\section*{Scaling of the flux through the golden-mean cantorus}

\section{Two coupled stretches as a map}

A collinear triatomic molecule has two stretching vibrations, one fast and one slow. We treat them classically at fixed total energy and record the state each time the fast stretch passes a chosen phase. The record consists of the phase $x$ of the slow stretch and its action $J$, which is the area enclosed by its uncoupled orbit in the coordinate--momentum plane divided by $2\pi$. Since $x$ and $x+2\pi$ describe the same state, the records lie on a cylinder, called the surface of section.

\textbf{Premise 1 (the model).} Successive records are separated by a constant time $T$. The phase advance $y$ of the slow stretch between records depends linearly on $J$, with $|dJ/dy|=J_0$. One record $(x,y)$ determines the next, $(x',y')$, through the standard map $f$,
\begin{equation}
y'=y-k\sin x,\qquad x'=x+y',
\label{eq:map}
\end{equation}
where $k>0$ measures the coupling of the two stretches. Both $x$ and $y$ are dimensionless, and an area in the $(x,y)$ plane becomes a physical action when multiplied by $J_0$.

The map follows from the generating function
\begin{equation}
L(x,x')=\tfrac12(x'-x)^2+k\cos x,\qquad
y=-\frac{\partial L}{\partial x},\qquad
y'=\frac{\partial L}{\partial x'} .
\label{eq:gen}
\end{equation}
Indeed, the two derivatives give $y=x'-x+k\sin x$ and $y'=x'-x$, which rearrange to \eqref{eq:map}. The total differential of $L$ is therefore
\begin{equation}
dL=y'\,dx'-y\,dx .
\label{eq:form}
\end{equation}
Take any arc $C$ from a point $a$ to a point $b$. Let $a_0,b_0$ be the $x$ coordinates of its ends and $a_1,b_1$ those of their images. Integrating \eqref{eq:form} along the arc gives
\begin{equation}
\int_{fC}y\,dx-\int_{C}y\,dx=L(b_0,b_1)-L(a_0,a_1).
\label{eq:arc}
\end{equation}
The change in the area under an arc is thus fixed by its end points.

For a closed loop in the plane the right side of \eqref{eq:arc} is zero, so the map preserves area. For a loop that goes once around the cylinder it is also zero, because $L(x+2\pi,x'+2\pi)=L(x,x')$. Hence the area carried upward across such a loop in one step equals the area carried downward. We call this one-way area the flux through the loop.

\section{Periodic orbits and the golden mean}

Eliminating $y$ from \eqref{eq:map} gives a recurrence for the phases along an orbit,
\begin{equation}
x_{j+1}=2x_j-x_{j-1}-k\sin x_j .
\label{eq:rec}
\end{equation}
The rotation number $\nu=\lim_{j\to\infty}(x_j-x_0)/(2\pi j)$ is the ratio of the slow frequency to the fast one. An orbit with $x_{j+q}=x_j+2\pi p$, for coprime integers $p$ and $q$, is periodic with $\nu=p/q$. Its action is
\begin{equation}
W=\sum_{j=0}^{q-1}L(x_j,x_{j+1}),
\label{eq:action}
\end{equation}
and the condition $\partial W/\partial x_j=0$ reproduces \eqref{eq:rec}. Periodic orbits are therefore the stationary points of $W$.

The map preserves area, has zero net flux, and has the twist property $\partial x'/\partial y=1>0$. Under these conditions Aubry--Mather theory supplies, for each $p/q$, an orbit that minimises $W$ and a minimax orbit, which is the saddle between neighbouring minima. The points of both orbits keep the cyclic order of a rigid rotation.

To describe the stability of an orbit, linearise \eqref{eq:rec}. A small displacement is propagated once around the orbit by the matrix $M$, from which we define the residue $R$:
\begin{equation}
M=\prod_{j=0}^{q-1}\begin{pmatrix}2-k\cos x_j&-1\\ 1&0\end{pmatrix},\qquad
R=\frac{2-\operatorname{tr}M}{4}.
\label{eq:residue}
\end{equation}
Later steps stand to the left in the product. Since $\det M=1$, the eigenvalues lie on the unit circle for $0<R<1$, and one of them exceeds unity in modulus for $R<0$ or $R>1$. A smooth change of coordinates replaces $M$ by a similar matrix and leaves $R$ unchanged.

The barrier we study has the rotation number
\begin{equation}
\nu=\gamma^{-2},\qquad \gamma=\frac{1+\sqrt5}{2},
\label{eq:golden}
\end{equation}
where $\gamma$ is the golden mean. We approach it through the fractions $p_n/q_n=0/1$, $1/2$, $1/3$, $2/5$, $3/8$, $5/13,\dots$, numbered from the level $n=0$ and generated by
\begin{equation}
p_{n+2}=p_{n+1}+p_n,\qquad q_{n+2}=q_{n+1}+q_n .
\label{eq:fib}
\end{equation}
This recurrence has the solutions $\gamma^n$ and $(-\gamma)^{-n}$. Matching the first two fractions shows that $q_n/\gamma^n$ tends to a constant and that $q_n\nu-p_n=(-1)^n\gamma^{-n-2}$, so the fractions converge to $\nu$ from alternate sides.

Write $R_n$ for the residue of the minimax orbit of level $n$, and define
\begin{equation}
\Delta W_n=W_n^{\mathrm{minimax}}-W_n^{\mathrm{min}} .
\label{eq:dwn}
\end{equation}
This difference is an area. Let $U_n$ denote $q_n$ steps of the map followed by a shift of $x$ by $-2\pi p_n$, so that the points of both orbits are fixed points of $U_n$. Join a minimising point to a minimax point by an arc $C$ and apply \eqref{eq:arc} $q_n$ times. The intermediate integrals cancel, the shift leaves $y\,dx$ unchanged, and we obtain
\begin{equation}
\int_{U_nC}y\,dx-\int_C y\,dx=\Delta W_n .
\label{eq:area}
\end{equation}
The arcs $C$ and $U_nC$ share their end points, so $\Delta W_n$ is the signed area enclosed between them.

At level $0$, for example, the minimising point is $(\pi,0)$ and the minimax point is $(0,0)$, so $\Delta W_0=k-(-k)=2k$. The segment $y=0$ between them has the image $y'=-k\sin x$, $x'=x-k\sin x$. The area under this image is $\int_\pi^0(-k\sin x)(1-k\cos x)\,dx=2k$, as \eqref{eq:area} requires.

\section{The flux through a cantorus}

For irrational $\nu$, Aubry--Mather theory gives an invariant set of minimising orbits that either lies on a closed curve around the cylinder or is a Cantor set with no such invariant curve through it. An invariant curve is the section of an invariant torus. The map sends each side of it to the same side, so no orbit crosses it. In the second case the set is called a cantorus, and orbits can pass through its gaps.

\textbf{Premise 2 (the gaps).} The golden-mean curve exists for $k\le k_c$ and is replaced by a cantorus for $k>k_c$. The cantorus is hyperbolic, and its gaps form one family, labelled by an integer $j$, in which the map carries the ends of gap $j$ to the ends of gap $j+1$. Each gap is spanned by a stable arc, whose length shrinks to zero under forward iteration, and by an unstable arc, whose length shrinks to zero under backward iteration. The two arcs cross once inside the gap, at a point of the minimax orbit.

Let $l_j$ be the phase of the left end of gap $j$ and $m_j$ that of the minimax point in it. Define
\begin{equation}
D_j=L(m_j,m_{j+1})-L(l_j,l_{j+1}).
\label{eq:dj}
\end{equation}
The gaps do not overlap, so their widths add up to at most $2\pi$. The derivatives of $L$ are bounded along these orbits, so $|D_j|$ is at most a constant times the combined width of gaps $j$ and $j+1$. The sum of the $D_j$ therefore converges absolutely.

Now build a closed loop around the cylinder. Fill the gaps with $j\le0$ by their unstable arcs and those with $j\ge1$ by their stable arcs. This loop is our dividing surface. Its preimage has unstable arcs in the gaps $j\le-1$ and stable arcs in the gaps $j\ge0$, so the two loops coincide everywhere outside gap $0$.

A point lies above the dividing surface after one step precisely when it lies above the preimage before that step. The points that cross are consequently those between the two arcs of gap $0$. They fill two lobes that meet at the minimax point and together are called the turnstile. One lobe crosses upward and the other downward, and their areas are equal because the net flux is zero.

To find the area of a lobe, let $A_j^{s}$ and $A_j^{u}$ be the integrals of $y\,dx$ from the left end of gap $j$ to the minimax point, along the stable and the unstable arc. Equation \eqref{eq:arc} gives $A_{j+1}-A_j=D_j$ for either kind of arc. We sum this relation forward for the stable arcs, where $A_j^s\to0$ as $j\to+\infty$, and backward for the unstable arcs, where $A_j^u\to0$ as $j\to-\infty$:
\begin{equation}
A_0^{s}=-\sum_{j=0}^{\infty}D_j,\qquad
A_0^{u}=\sum_{j=-\infty}^{-1}D_j .
\label{eq:sums}
\end{equation}
The lobe area is the difference of these two integrals,
\begin{equation}
\Delta W=A_0^u-A_0^s=\sum_{j=-\infty}^{\infty}\bigl[L(m_j,m_{j+1})-L(l_j,l_{j+1})\bigr].
\label{eq:flux}
\end{equation}
The flux per step through the cantorus is thus the action difference between the minimax orbit and the minimising orbit.

Mather's theorem, which holds for the class of twist maps specified above, connects this flux to the periodic orbits. For irrational $\nu$,
\begin{equation}
\Delta W=\lim_{n\to\infty}\Delta W_n ,
\label{eq:mather}
\end{equation}
and the limit is zero precisely when an invariant curve with that rotation number exists. It remains to find how $\Delta W$ rises from zero as $k$ passes $k_c$.

\section{Renormalisation}

Renormalisation compares one level of periodic orbits with the next by magnifying the surface of section. The map commutes with shifts of $x$ by $2\pi$, so \eqref{eq:fib} implies $U_{n+2}=U_{n+1}U_n$, where a product means composition. The pair $P=(U_0,U_1)$ therefore generates all levels. Define the operator
\begin{equation}
\mathcal{R}P=\bigl(BU_1B^{-1},\;BU_1U_0B^{-1}\bigr).
\label{eq:ren}
\end{equation}
Here $B$ is a change of coordinates that magnifies the neighbourhood of the barrier near $x=0$. It is chosen by a fixed rule that depends smoothly on $P$, and it multiplies all areas by a constant factor $\sigma(P)$.

By induction on $n$, level $n$ of the new pair is $BU_{n+1}B^{-1}$, which is level $n+1$ of the old pair in magnified coordinates. Residues do not depend on coordinates, while action differences are areas by \eqref{eq:area}. Hence
\begin{equation}
R_n(\mathcal{R}P)=R_{n+1}(P),\qquad
\Delta W_n(\mathcal{R}P)=\sigma(P)\,\Delta W_{n+1}(P).
\label{eq:step}
\end{equation}
Letting $n\to\infty$ and using \eqref{eq:mather} gives the corresponding rule for the cantorus,
\begin{equation}
\Delta W(\mathcal{R}P)=\sigma(P)\,\Delta W(P).
\label{eq:stepinf}
\end{equation}

\textbf{Premise 3 (the scaling hypothesis).} Consider commuting, area-preserving pairs that share the reflection symmetry and the zero net flux of the standard map. Among them, $\mathcal{R}$ is smooth and has a hyperbolic fixed point $P_*$ with one expanding direction, of eigenvalue $\delta>1$, and with area factor $\sigma=\sigma(P_*)>1$. As $k$ increases, the standard map crosses the stable manifold of $P_*$ transversally at $k_c$. The fluxes depend continuously on the pair, and the cantorus flux is positive on the branch of the unstable manifold that is approached for $k>k_c$. The scaling law below is conditional on this hypothesis.

We measure the distance from breakup by
\begin{equation}
\epsilon=\ln\frac{k}{k_c}=\frac{k-k_c}{k_c}+O\bigl((k-k_c)^2\bigr),
\label{eq:eps}
\end{equation}
and from now on write fluxes and residues as functions of $\epsilon$. For small $\epsilon$, the iterates $P_j=\mathcal{R}^jP$ first approach $P_*$ and then leave it along the unstable manifold. Transversality makes their expanding coordinate proportional to $\epsilon\delta^j$ at leading order. If we start at $\epsilon=s\delta^{-m}$ with $s$ fixed and take $m$ steps, the contracting coordinates die away as $m\to\infty$. The pair $P_m$ then tends to a point of the unstable manifold that is determined by $s$.

Applying \eqref{eq:stepinf} $m$ times and multiplying by $\sigma^m$ gives
\begin{equation}
\sigma^m\,\Delta W(s\delta^{-m})=\Delta W(P_m)\prod_{j=0}^{m-1}\frac{\sigma}{\sigma(P_j)} .
\label{eq:product}
\end{equation}
The distance of $P_j$ from $P_*$ is bounded by a constant times $\lambda^j+\delta^{j-m}$, where $\lambda<1$ bounds the rate of contraction. The logarithm of the $j$th factor obeys a bound of the same form, because $\sigma(P)$ is smooth. The logarithm of the product is therefore dominated by two geometric series, one from the approach and one from the departure, and it has a finite limit. Together with the continuity of the flux, this establishes the limit
\begin{equation}
\Phi(s)=\lim_{m\to\infty}\sigma^m\,\Delta W(s\delta^{-m}).
\label{eq:phi}
\end{equation}
The function $\Phi$ is positive and continuous for $s>0$. The bounds are uniform for $1\le s\le\delta$, and so is the convergence.

\section{The power law}

Replace $s$ by $\delta s$ in \eqref{eq:phi}. The argument of $\Delta W$ becomes $s\delta^{-(m-1)}$, and writing $\sigma^m=\sigma\,\sigma^{m-1}$ yields
\begin{equation}
\Phi(\delta s)=\sigma\,\Phi(s).
\label{eq:functional}
\end{equation}
In words, multiplying the distance from breakup by $\delta$ multiplies the flux by $\sigma$. A power $s^\eta$ satisfies this equation if $\delta^\eta=\sigma$, that is, if
\begin{equation}
\eta=\frac{\ln\sigma}{\ln\delta}.
\label{eq:eta}
\end{equation}
To find the general solution, divide $\Phi$ by this power. By \eqref{eq:functional} the quotient is unchanged when $s$ is multiplied by $\delta$, so
\begin{equation}
\Phi(s)=s^\eta\,G\!\left(\frac{\ln s}{\ln\delta}\right),\qquad G(t+1)=G(t).
\label{eq:periodic}
\end{equation}
Being positive, continuous and periodic, $G$ lies between two positive constants.

Any small positive $\epsilon$ can be written as $s\delta^{-m}$ with $1\le s<\delta$ and a large integer $m$. Equation \eqref{eq:phi} then gives $\Delta W=\sigma^{-m}\Phi(s)[1+o(1)]$. We have $\sigma^{-m}s^\eta=(s\delta^{-m})^\eta=\epsilon^\eta$, and $\ln s/\ln\delta$ differs from $\ln\epsilon/\ln\delta$ by the integer $m$. The result is
\begin{equation}
\Delta W=\epsilon^{\eta}\,G\!\left(\frac{\ln\epsilon}{\ln\delta}\right)[1+o(1)],\qquad \epsilon\to0^+ .
\label{eq:result}
\end{equation}
By \eqref{eq:eps}, the flux is proportional to $(k-k_c)^\eta$ apart from a bounded factor that is periodic in $\ln\epsilon$. That factor drops out of the logarithmic limit,
\begin{equation}
\lim_{k\to k_c^+}\frac{\ln\Delta W}{\ln(k-k_c)}=\eta .
\label{eq:loglimit}
\end{equation}
The exponent is built from properties of $P_*$. It is therefore the same for every family of maps that satisfies Premises 2 and 3 with this fixed point.

\section{Transit time and the number of open states}

\textbf{Premise 4 (statistical escape).} The reactant region has area $A>\Delta W$ on the surface of section, and the turnstile is its sole exit. The surviving population is spread uniformly over this region before each step, and points that have left do not return. The area $A$ tends to a positive limit as $k\to k_c$.

A fraction $w=\Delta W/A$ of the survivors then leaves in each step, and the probability of leaving in step $j$ is $w(1-w)^{j-1}$. The mean transit time is
\begin{equation}
\tau=T\sum_{j=1}^{\infty}j\,w(1-w)^{j-1}=\frac{T}{w}=\frac{TA}{\Delta W}.
\label{eq:tau}
\end{equation}
By \eqref{eq:result}, it diverges as $(k-k_c)^{-\eta}$, with the reciprocal of the same periodic factor.

\textbf{Premise 5 (counting states).} Quantum states are counted by Weyl's rule, with one state per area $h$ on the surface of section and one per volume $h^2$ in the full phase space, where $h$ is Planck's constant.

The lobe has the physical area $J_0\Delta W$. Energy and time along the trajectory form a canonical pair, so the reactant region occupies a phase-space volume $J_0AT$ per unit energy. The number $N$ of states in the lobe and the density $\rho$ of reactant states are therefore
\begin{equation}
N=\frac{J_0\,\Delta W}{h},\qquad \rho=\frac{J_0AT}{h^2}.
\label{eq:count}
\end{equation}
Substituting these into \eqref{eq:tau} gives
\begin{equation}
\frac1\tau=\frac{N}{h\rho}.
\label{eq:rrkm}
\end{equation}
This is the Rice--Ramsperger--Kassel--Marcus (RRKM) rate formula, with the turnstile in the role of the transition state.

Two levels separated by the mean spacing $1/\rho$ acquire a relative phase of $2\pi$ in the Heisenberg time $t_H=h\rho$. Equation \eqref{eq:rrkm} says that $\tau/t_H=1/N$. For $J_0\Delta W<h$, the lobe thus holds less than one state, and the classical transit takes longer than the time in which the individual levels are resolved. We adopt $N<1$ as the criterion for calling the barrier closed to quantum transport. It is a statement about the count of states and assigns no value to a tunnelling rate.

If the leading term of \eqref{eq:result} is used with $G$ replaced by a constant $C$, the condition $N=1$ is met at
\begin{equation}
\epsilon_h=\left(\frac{h}{J_0C}\right)^{1/\eta},\qquad k_h=k_c\,e^{\epsilon_h}.
\label{eq:threshold}
\end{equation}
In the window $k_c<k<k_h$ the barrier is open classically and closed by the state count. For small $h/J_0$ the width of this window is proportional to $(h/J_0)^{1/\eta}$.

\section{The constants from short periodic orbits}

The constants $k_c$, $\delta$ and $\sigma$ can be estimated without constructing $P_*$. Applied to \eqref{eq:step}, the argument that led to \eqref{eq:phi} gives two further limits as $n\to\infty$,
\begin{equation}
R_n(s\delta^{-n})\to\Psi(s),\qquad
\sigma^n\Delta W_n(s\delta^{-n})\to\Phi_0(s).
\label{eq:finite}
\end{equation}
Define $k_n$ as the coupling at which $R_n=1/4$, and let $S_n=d\ln R_n/d\ln k$ at that coupling. We assume that $\Psi$ passes through $1/4$ with nonzero slope and that the first limit may be differentiated. Then $k_n\to k_c$. Since $d/d\ln k=\delta^n\,d/ds$, the slope $S_n$ grows as $\delta^n$, while $\Delta W_n$ evaluated at $k_n$ falls as $\sigma^{-n}$.

Because $q_n$ grows as $\gamma^n$, two levels on the same side of $\nu$ give the estimates
\begin{equation}
\frac{\ln\delta}{\ln\gamma}\approx\frac{\ln(S_{n+2}/S_n)}{\ln(q_{n+2}/q_n)},\qquad
\frac{\ln\sigma}{\ln\gamma}\approx\frac{\ln(\Delta W_n/\Delta W_{n+2})}{\ln(q_{n+2}/q_n)},
\label{eq:estimates}
\end{equation}
in which each action difference is taken at its own $k_n$. Both become equalities as $n\to\infty$.

Symmetry reduces the search for an orbit to one equation in one unknown. Start \eqref{eq:rec} with $x_0=0$ and an unknown $x_1$, so that $x_{-j}=-x_j$. For odd $q=2m+1$, impose $x_m+x_{m+1}=2\pi p$, and for even $q=2m$, impose $x_m=\pi p$. Either condition gives $x_{q-j}=2\pi p-x_j$, and the two reflections together give $x_{j+q}=x_j+2\pi p$. We take the root that keeps the cyclic order of a rigid rotation as the minimax orbit.

We take the other symmetric, ordered orbit as the minimising one. For odd $q$ it passes through $x_0=\pi$, and shifting $x$ by $\pi$ turns its equations into those just given with $k$ replaced by $-k$. For $p/q=3/8$ it satisfies $x_0=-x_1$ and $x_4+x_5=6\pi$. Evaluating \eqref{eq:action} and \eqref{eq:residue} on these orbits gives the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$n$ & $p_n/q_n$ & $k_n$ & $S_n$ & $1000\,\Delta W_n$ at $k_n$\\
\hline
2 & $1/3$ & 0.9582 & 3.014 & 69.24\\
3 & $2/5$ & 0.9779 & 5.053 & 14.86\\
4 & $3/8$ & 0.9690 & 8.130 & 3.502\\
5 & $5/13$ & 0.9726 & 13.29 & 0.8025\\
\hline
\end{tabular}
\end{center}

Fitting the last three $k_n$ by a constant plus a geometric sequence, which is Aitken's extrapolation, gives
\begin{equation}
k_c\approx k_5-\frac{(k_5-k_4)^2}{k_5-2k_4+k_3}=0.972.
\label{eq:kc}
\end{equation}
With the periods 5 and 13, equations \eqref{eq:estimates} and \eqref{eq:eta} give
\begin{equation}
\delta\approx 1.63,\qquad \sigma\approx 4.35,\qquad \eta\approx 3.02.
\label{eq:values}
\end{equation}
The periods 3 and 8 give $\eta\approx 3.01$, which agrees with this value within 2 percent. We use \eqref{eq:kc} and \eqref{eq:values} below.

The amplitude requires a flux above breakup. The next table follows the sequence \eqref{eq:mather} through the periods 8 and 13 at two couplings.

\begin{center}
\begin{tabular}{cccc}
\hline
$k$ & $\epsilon$ & $\Delta W_4$ (period 8) & $\Delta W_5$ (period 13)\\
\hline
1.5 & 0.434 & 0.0741 & 0.0654\\
2 & 0.722 & 0.306 & 0.303\\
\hline
\end{tabular}
\end{center}

We take the period-13 values as estimates of the cantorus flux. The slope of $\ln\Delta W$ against $\ln\epsilon$ between the two rows is 3.01, within 2 percent of the exponent obtained at breakup. Matching $C\epsilon^\eta$ to the first row gives $C=0.81$. This law then gives 0.303 for the second row, within 5 percent of the directly computed value.

\section{Illustration: a bottleneck in a model of collinear OCS}

Consider a model of a collinear process-gas molecule of the OCS type, with the golden-mean cantorus as the bottleneck for energy exchange between its two stretches. All molecular parameters are assumed, so the results belong to the model and are not properties of real OCS. We assume a fast-stretch wavenumber $\tilde\nu_f=2000\ \mathrm{cm}^{-1}$, an action scale $J_0=25\,\hbar$ with $\hbar=h/2\pi$, a reactant area $J_0A=20\,h$, and a coupling $k=1.2$. In addition to Premises 1 to 5, we assume that $\Delta W=C\epsilon^\eta$ holds with the constant $C$ found above throughout $k_c<k\le 2$.

With $c$ the speed of light, the time between records is $T=1/(c\tilde\nu_f)=16.7$ fs. On the cantorus the slow stretch has the wavenumber $\tilde\nu_f/\gamma^2=764\ \mathrm{cm}^{-1}$. The distance from breakup is $\epsilon=0.211$, so the flux per step and the number of states in the lobe are
\begin{equation}
\Delta W=C\epsilon^\eta=0.0074,\qquad N=\frac{J_0\Delta W}{h}=0.030.
\label{eq:numflux}
\end{equation}
Equation \eqref{eq:tau} gives the classical transit time
\begin{equation}
\tau=\frac{TA}{\Delta W}=11\ \mathrm{ps}.
\label{eq:numtau}
\end{equation}
Halving $\epsilon$ at fixed $A$ would lengthen this time by the factor $2^\eta=8.1$.

The Heisenberg time of the reactant region is $t_H=0.33$ ps, so the classical transit takes 34 times as long as the resolution of individual levels. From \eqref{eq:threshold}, the lobe first holds one state at $\epsilon_h=0.68$, or $k_h=1.92$, which lies inside the range assumed for the power law. The model's bottleneck thus opens classically at $k_c\approx 0.972$ and remains closed by the state count up to $k_h\approx 1.92$, and the assumed coupling $k=1.2$ lies within this window.

The condition $N=1$ that fixes the upper edge of the window can be read off a plot of $N=J_0C\epsilon^\eta/h$ against $k$, drawn for $J_0=25\,\hbar$, $C=0.81$ and $\eta=3.02$. The count is zero up to $k_c$, and because the exponent is close to 3 it rises very slowly at first and reaches one state only at $k_h$. The two points are the period-13 estimates of the flux, converted to numbers of states: the one at $k=1.5$ was used to fix $C$, and the one at $k=2$ tests the power law.

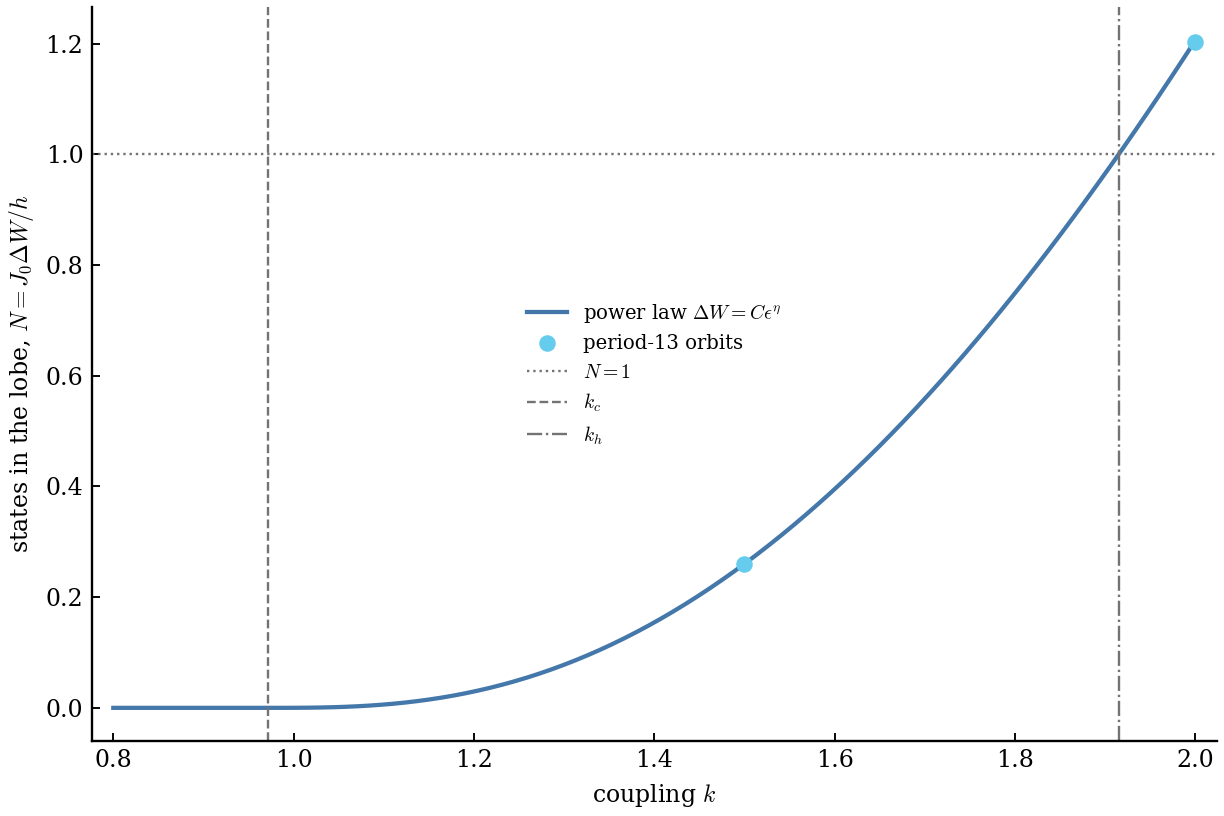

